# Faults, column lengths and the width of a powder line

**Question.** A faulted cobalt powder with exponentially distributed column lengths gives Lorentzian diffraction lines. Find the sign and size of the response of a line when, one at a time, (1) the fault density is doubled, (2) all column lengths are doubled, (3) the lengths are spread at fixed mean, (4) the crystallites are replaced by spheres of the same mean column length, (5) the shortest columns are removed, and (6) the tails of the line are cut off in the recording.

## From columns to Fourier coefficients

**Student:** Why should I need a whole distribution of lengths to predict one width?

**Lecturer:** Because the tails and the breadth of a line measure different averages of that distribution, as we shall derive. Take kinematic scattering, no strain and no instrumental broadening. Treat each line by itself, with the structure factor and the angular factors constant across it. For planes of spacing $d$, wavelength $\lambda$ and scattering angle $2\theta$, the distance from the line centre is $s = 2\sin\theta/\lambda - 1/d$.

Divide every crystallite into columns of equal cross-section parallel to the diffraction vector, and treat their lengths as continuous. Let $p(L)\,dL$ be the fraction of columns with length between $L$ and $L+dL$, with finite first and second moments. Each column covers the same area, so an average over $p$ is area-weighted, and we write it $\langle\cdots\rangle_A$.

**Student:** Neighbouring columns belong to the same crystal. Don't they interfere?

**Lecturer:** The powder average integrates the intensity over a sphere in reciprocal space, and we take the line narrow enough to replace that sphere by its tangent plane. Integration over the plane gives a delta function in the sideways separation of two scattering points, so the pairs that remain lie in the same column. A column of length $L'$ contributes

$$\left|\int_0^{L'} e^{2\pi i s z}\,dz\right|^2 = 2\int_0^{L'} (L'-L)\cos(2\pi sL)\,dL ,$$

where $L'-L$ measures the pairs of points a distance $L$ apart. Write the line, normalised to unit area, as

$$I(s) = 2\int_0^\infty A(L)\cos(2\pi sL)\,dL, \qquad A(0)=1 .$$

Summing over the columns and normalising gives the size coefficient

$$A_S(L) = \frac{1}{\langle L\rangle_A}\int_L^\infty (L'-L)\,p(L')\,dL' . \tag{1}$$

The integrand vanishes at the lower limit, so one differentiation gives $dA_S/dL = -\int_L^\infty p(L')\,dL'/\langle L\rangle_A$. Evaluating this at the origin, from the right, and differentiating once more gives Bertaut's theorem:

$$-\left.\frac{dA_S}{dL}\right|_{0} = \frac{1}{\langle L\rangle_A}, \qquad \frac{d^2A_S}{dL^2} = \frac{p(L)}{\langle L\rangle_A}\ge 0 . \tag{2}$$

## Putting in the faults

**Student:** A stacking fault does not end a column, since the crystal continues behind it. How can (2) say anything about faults?

**Lecturer:** We need a model for them. Assume hexagonal close packing, with basal vectors $\mathbf a_1$ and $\mathbf a_2$ and faults normal to the $c$ axis. Let the faults lie at random, $\nu$ per unit length along that axis, independently of the crystallite boundaries. Each shifts the crystal behind it by $\pm(\mathbf a_1-\mathbf a_2)/3$, the two signs being equally likely and independent from fault to fault. The reflection $hkl$ then gains a phase $\pm\varphi$ at each fault, with $\varphi = 2\pi(h-k)/3$, and the mean phase factor of one fault is $\cos\varphi$.

A stretch $L$ of a column inclined at $\psi$ to the $c$ axis crosses $n$ faults, where $n$ has a Poisson distribution of mean $m=\nu L|\cos\psi|$. The mean phase factor of the stretch is

$$\sum_{n=0}^\infty e^{-m}\frac{m^n}{n!}\cos^n\varphi = e^{-m(1-\cos\varphi)} .$$

It multiplies every pair of points at separation $L$, so

$$A(L) = A_S(L)\,e^{-\kappa L}, \qquad \kappa = \nu\,|\cos\psi|\,(1-\cos\varphi). \tag{3}$$

Call the magnitude of the initial slope $K$. From (2) and (3),

$$K = -\left.\frac{dA}{dL}\right|_0 = \frac{1}{\langle L\rangle_A}+\kappa . \tag{4}$$

With primes on $A$ denoting derivatives, $A'' = (A_S''-2\kappa A_S'+\kappa^2A_S)\,e^{-\kappa L}$, and none of the three terms is negative. The function $A''/K$ is therefore a probability density. Its mean is $1/K$, and inserting it in (1) returns $A$. The faulted powder scatters like an unfaulted one with this effective distribution of columns.

## Two measures of a line

**Student:** I record $I(s)$. Where in it do I see a slope at $L=0$?

**Lecturer:** In the tails. Two integrations by parts give

$$I(s) = \frac{1}{2\pi^2s^2}\left[K-\int_0^\infty A''(L)\cos(2\pi sL)\,dL\right].$$

Since $A''$ is integrable, the Riemann–Lebesgue lemma sends the last integral to zero at large $s$. Thus $s^2I(s)\to K/(2\pi^2)$, and we call $K$ the tail weight.

The second measure is the integral breadth $\beta$, the area divided by the peak height, so that $1/\beta = 2\int_0^\infty A\,dL$. Insert (1) and (3) and exchange the integrations:

$$\frac1\beta = \frac{\langle G(L)\rangle_A}{\langle L\rangle_A}, \qquad G(L) = \frac{2\,(\kappa L-1+e^{-\kappa L})}{\kappa^2}. \tag{5}$$

Here $G$ is the mean peak height contributed by one column. It starts from $G(0)=0$ and is convex, because $G''=2e^{-\kappa L}$. For $\kappa\to0$ it becomes $L^2$, and $1/\beta$ becomes the volume-weighted mean length $\langle L\rangle_V=\langle L^2\rangle_A/\langle L\rangle_A$. For $\kappa>0$,

$$\frac1\beta = \frac2\kappa\left[1-\frac{1-\langle e^{-\kappa L}\rangle_A}{\kappa\langle L\rangle_A}\right]. \tag{6}$$

At a given $\kappa$, then, the mean length fixes the tails, while the breadth depends on the spread of lengths as well.

## The starting powder

**Lecturer:** Take $p(L)=e^{-L/L_0}/L_0$ in every direction. Equation (1) gives $A_S=e^{-L/L_0}$, and with $q=\kappa L_0$,

$$A=e^{-L/\Lambda}, \qquad \Lambda=\frac{L_0}{1+q}, \qquad I(s)=\frac{2\Lambda}{1+4\pi^2\Lambda^2s^2}. \tag{7}$$

This is a Lorentzian with $K=1/\Lambda$, $\beta=K/2$ and full width at half maximum $w=K/\pi$. To first order, a width $w$ in $s$ is a width $\lambda w/\cos\theta$ in $2\theta$, in radians.

Our powder is a model of a cobalt contact metal: its structural parameters are assumed, and the results belong to the model. Assume lattice parameters $a$ = 0.25 nm and $c$ = 0.41 nm, a mean column length $L_0$ = 40 nm and a fault density $\nu$ = 0.05 nm⁻¹. The X-ray wavelength is 0.154 nm.

For the 002 line, $d=c/2$ and $\varphi=0$, so $\kappa=0$. Its full width at half maximum is 0.0758° in $2\theta$.

For the 101 line, $1/d^2=4/(3a^2)+1/c^2$, and $\cos\psi=d/c$ is 0.467. Here $1-\cos\varphi=3/2$, which gives $\kappa$ = 0.0350 nm⁻¹, $q$ = 1.40 and $\Lambda$ = 16.7 nm. Its full width is 0.184°. Every change below starts from this powder.

## Change 1: twice as many faults

**Student:** Shouldn't twice the fault density give twice the width?

**Lecturer:** Reason from (4). The initial slope is a sum of a boundary term and a fault term, and we double one of them. The coefficient stays exponential, so the line stays Lorentzian and $K$, $\beta$ and $w$ change in the same proportion. The 101 line must broaden by less than a factor of two. The 002 line cannot respond, because the shift at a fault lies in its reflecting planes and changes no phase.

For the size, replace $q$ by $2q$ in (7):

$$\frac{\Delta\beta}{\beta}=\frac{\Delta K}{K}=\frac{q}{1+q}.$$

The 101 line broadens by 58.3 %, to 0.292°. The relative response equals the share of the faults in the original slope.

## Change 2: columns twice as long

**Student:** Then doubling every length at fixed $\nu$ halves the other term. Both lines narrow, and 101 narrows by the smaller fraction, since its fault term stays.

**Lecturer:** Yes. Replacing $1/L_0$ by $1/(2L_0)$ in (4) gives

$$\frac{\Delta\beta}{\beta}=\frac{\Delta K}{K}=-\frac{1}{2(1+q)} .$$

The 002 width is halved, and the 101 width falls by 20.8 %, to 0.146°.

**Student:** But fewer faults would also leave a narrower Lorentzian. How do I tell longer columns from fewer faults?

**Lecturer:** From the 101 line alone you cannot, because (7) contains $L_0$ and $\kappa$ through the single length $\Lambda$. With our premise of the same $p$ in every direction, the two lines together separate them:

$$\beta_{002}=\frac{1}{2L_0}, \qquad \beta_{101}-\beta_{002}=\frac{\kappa}{2}.$$

Change 1 doubles the difference and leaves $\beta_{002}$ fixed. Change 2 halves $\beta_{002}$ and leaves the difference fixed.

## Change 3: a wider spread at the same mean

**Lecturer:** Now stretch a randomly chosen half of the columns by the factor $1+\delta$ and shrink the others by the factor $1-\delta$, with $0<\delta<1$.

**Student:** The mean is unchanged, so by (4) the tails are unchanged. Don't the broadening from the short columns and the narrowing from the long ones cancel in the breadth too?

**Lecturer:** They do not, because $G$ is convex. For each original length $L$, the average of $G(L+\delta L)$ and $G(L-\delta L)$ exceeds $G(L)$: the stretched columns gain more peak height than the shrunken ones lose. The denominator of (5) is fixed, so the breadth falls.

For the size, note that the new $p$ is an equal mixture of exponentials with means $L_\pm=L_0(1\pm\delta)$. By (5) and (7), each has $\langle G\rangle_A=2L_\pm^2/(1+\kappa L_\pm)$. Averaging the two and dividing by the original value gives

$$\frac{\beta}{\beta_{\text{new}}}=1+\frac{\delta^2}{(1+q)^2-q^2\delta^2}.$$

With $\delta$ = 0.5, the 002 breadth falls by 20.0 % and the 101 breadth by 4.5 %.

**Student:** Why does the faulted line respond less?

**Lecturer:** The effect comes from the curvature $G''=2e^{-\kappa L}$, which the faults reduce. In the formula, the denominator equals 1 for $q=0$ and exceeds 1 for $q>0$. Both lines now have $\beta<K/2$, so neither is a Lorentzian any longer.

## Change 4: spheres with the same mean column length

**Student:** Suppose all crystallites are spheres of one diameter $D$. Is there any distribution left?

**Lecturer:** There is, because a column at distance $r$ from the centre has length $L=\sqrt{D^2-4r^2}$. The columns shorter than $L$ cover the fraction $L^2/D^2$ of the projected disc. Hence $p=2L/D^2$ for $0\le L\le D$, and $\langle L\rangle_A=2D/3$. Equation (1) gives

$$A_S=1-\frac{3L}{2D}+\frac{L^3}{2D^3} \quad (L\le D),$$

and zero beyond. Its initial slope is $-3/(2D)$ and its curvature is $3L/D^3$, as (2) requires. To keep the mean at $L_0$ we choose $D=3L_0/2$, which is 60 nm.

**Student:** Then the tails stay again. No column is longer than $D$, so $\langle L\rangle_V\le 3L_0/2$, whereas the exponential had $2L_0$. The 002 line broadens. But that argument uses $\kappa=0$. Could the faults reverse the sign?

**Lecturer:** Compare the two coefficients at $y=L/D$. The exponential $e^{-3y/2}$ lies above its cubic Taylor polynomial, because the remainder is positive. For $0<y\le1$ it follows that

$$e^{-3y/2}-\left(1-\frac{3y}{2}+\frac{y^3}{2}\right)>\frac{y^2(18-17y)}{16}>0 .$$

For $y>1$ the coefficient of the sphere is zero and again lies below the exponential. Multiplying both by $e^{-\kappa L}$ keeps their order, so the area under $A$ falls and $\beta$ rises for every $\kappa$.

For 002 we have $\langle L\rangle_V=3D/4=9L_0/8$, so the breadth grows by the factor 16/9, an increase of 77.8 %. For 101, insert in (6)

$$\langle e^{-\kappa L}\rangle_A=\frac{2\left[1-(1+\kappa D)\,e^{-\kappa D}\right]}{(\kappa D)^2}.$$

The length $1/\beta$ falls from 33.3 nm to 27.8 nm, and the breadth rises by 19.8 %.

**Student:** What if I ignored the change of shape and kept using $L_0=1/(2\beta_{002})$?

**Lecturer:** You would report 22.5 nm for a powder whose mean column length is still 40 nm. That relation rests on the exponential distribution, whereas the initial slope in (2) gives the mean for either distribution.

## Change 5: removing the shortest columns

**Lecturer:** Return to the exponential powder, discard every column shorter than $L_c$, and renormalise.

**Student:** The mean length grows, so the tail weight falls. Won't the breadth fall by the same fraction?

**Lecturer:** Look at what each quantity averages. The boundary term in $K$ is the number of columns divided by their total length. With $t=L_c/L_0$, we remove the fraction $1-e^{-t}$ of the columns, which is of first order in $t$. We remove the fraction $1-(1+t)e^{-t}$ of the volume, and its expansion begins with $t^2/2$. So $K$ falls at first order.

By (5), $1/\beta$ is the volume-weighted mean of $G(L)/L$. This ratio increases with $L$, since $G$ is convex and $G(0)=0$. Discarding its smallest values raises the mean, so $\beta$ falls, but it does so at second order, in step with the volume removed.

For the calculation, the new density is $p=e^{-(L-L_c)/L_0}/L_0$ for $L>L_c$, with mean $L_0+L_c$ and variance $L_0^2$. Therefore

$$K_{\text{new}}=\frac{1}{L_0+L_c}+\kappa, \qquad \langle L\rangle_V=2L_0+\frac{L_c^2}{L_0+L_c}, \qquad \langle e^{-\kappa L}\rangle_A=\frac{e^{-\kappa L_c}}{1+q}.$$

Take $L_c$ = 10 nm, which removes 22.1 % of the columns and 2.6 % of the volume. For 002, the tail weight falls by 20.0 % and the breadth by 2.4 %. For 101, with (6), they fall by 8.3 % and 2.2 %.

**Student:** Does the missing range of lengths show in the coefficients themselves?

**Lecturer:** It does, through the second half of (2). Where $p$ vanishes, $A_S$ has no curvature. The 002 coefficient is thus the straight line $1-L/(L_0+L_c)$ up to $L_c$, and it bends from there on.

## Change 6: cutting off the tails

**Student:** So far we have changed the powder. Suppose I keep the starting powder, record the line out to $M$ full widths on each side, and set it to zero outside. If the window holds most of the area, shouldn't I recover most of the initial slope?

**Lecturer:** You recover none of it, because the slope is carried by the $1/s^2$ tails at arbitrarily large $s$. The breadth must fall too, since you lose area and keep the peak height.

For the size, put $u=2\pi\Lambda Mw=2M$. Integrating (7) over the window gives the retained fraction of the area,

$$\eta=\frac{2}{\pi}\arctan u ,$$

and the apparent breadth is $\eta\beta$. The normalised coefficient of the cut line is

$$A_{\text{cut}}(L)=\frac1\eta\int_{-Mw}^{Mw} I(s)\cos(2\pi sL)\,ds .$$

The range is finite, so we may differentiate under the integral. At $L=0$ this gives

$$A_{\text{cut}}'(0)=0, \qquad A_{\text{cut}}''(0)=-\frac{1}{\Lambda^2}\left(\frac{u}{\arctan u}-1\right).$$

With $M$ = 5 you keep 93.7 % of the area, so the breadth falls by 6.3 %. From the 101 breadth you would infer $\Lambda$ = 17.8 nm in place of 16.7 nm. The curvature at the origin, in units of $1/\Lambda^2$, changes from $+1$ to −5.80.

**Student:** Couldn't I read that as a powder with few short columns, as in change 5?

**Lecturer:** No. Removing short columns lowers the curvature of $A_S$ to zero, and by (2) no distribution takes it below zero. We showed after (4) that our faults also leave $A''\ge0$. Since $u>\arctan u$, every finite window gives a negative curvature at the origin, which no powder satisfying our premises can produce.

## The responses side by side

**Lecturer:** These are the relative changes, in percent, for the five changes of the model powder.

| Change | $K$, 002 | $\beta$, 002 | $K$, 101 | $\beta$, 101 |
|---|---|---|---|---|
| 1. Fault density doubled | 0 | 0 | +58.3 | +58.3 |
| 2. Lengths doubled | -50.0 | -50.0 | -20.8 | -20.8 |
| 3. Spread at fixed mean | 0 | -20.0 | 0 | -4.5 |
| 4. Spheres at fixed mean | 0 | +77.8 | 0 | +19.8 |
| 5. Short columns removed | -20.0 | -2.4 | -8.3 | -2.2 |

**Student:** Changes 1 and 2 keep the coefficient exponential, so tails and breadth move together. Changes 3 and 4 keep the mean column length, so the tails stay, yet they move the breadth in opposite directions. Change 5 moves the tails by a larger fraction than the breadth.

**Lecturer:** Hence the sign of a change in breadth does not fix the sign of a change in $\langle L\rangle_A$. The tail weight of the 002 line does fix it, because for that line (4) reads $K=1/\langle L\rangle_A$.

The separation $L$, in units of $L_0$ = 40 nm, is the variable against which we plot the 002 coefficient of the starting powder and of changes 3 ($\delta$ = 0.5), 4 ($D$ = 60 nm) and 5 ($L_c$ = 10 nm). The curves for changes 3 and 4 leave $L=0$ with the original slope $-K$, but the first then runs above the exponential and the second below it, so the area $1/(2\beta)$ under them moves in opposite directions. Removing the short columns makes the initial slope shallower and hardly changes the area.

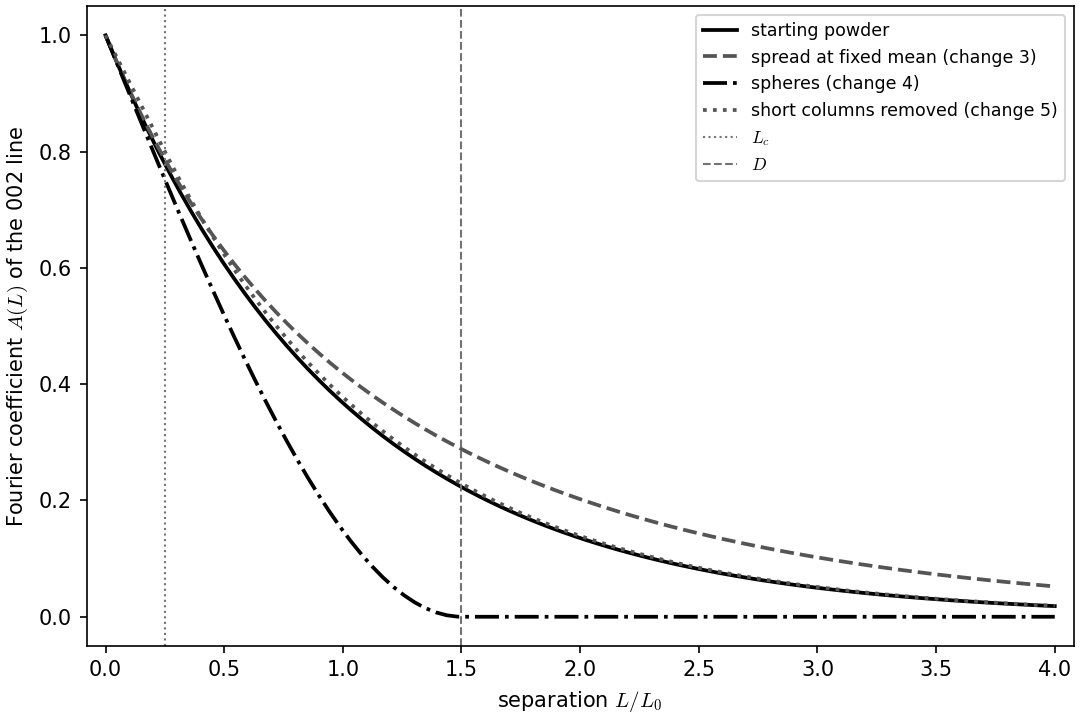

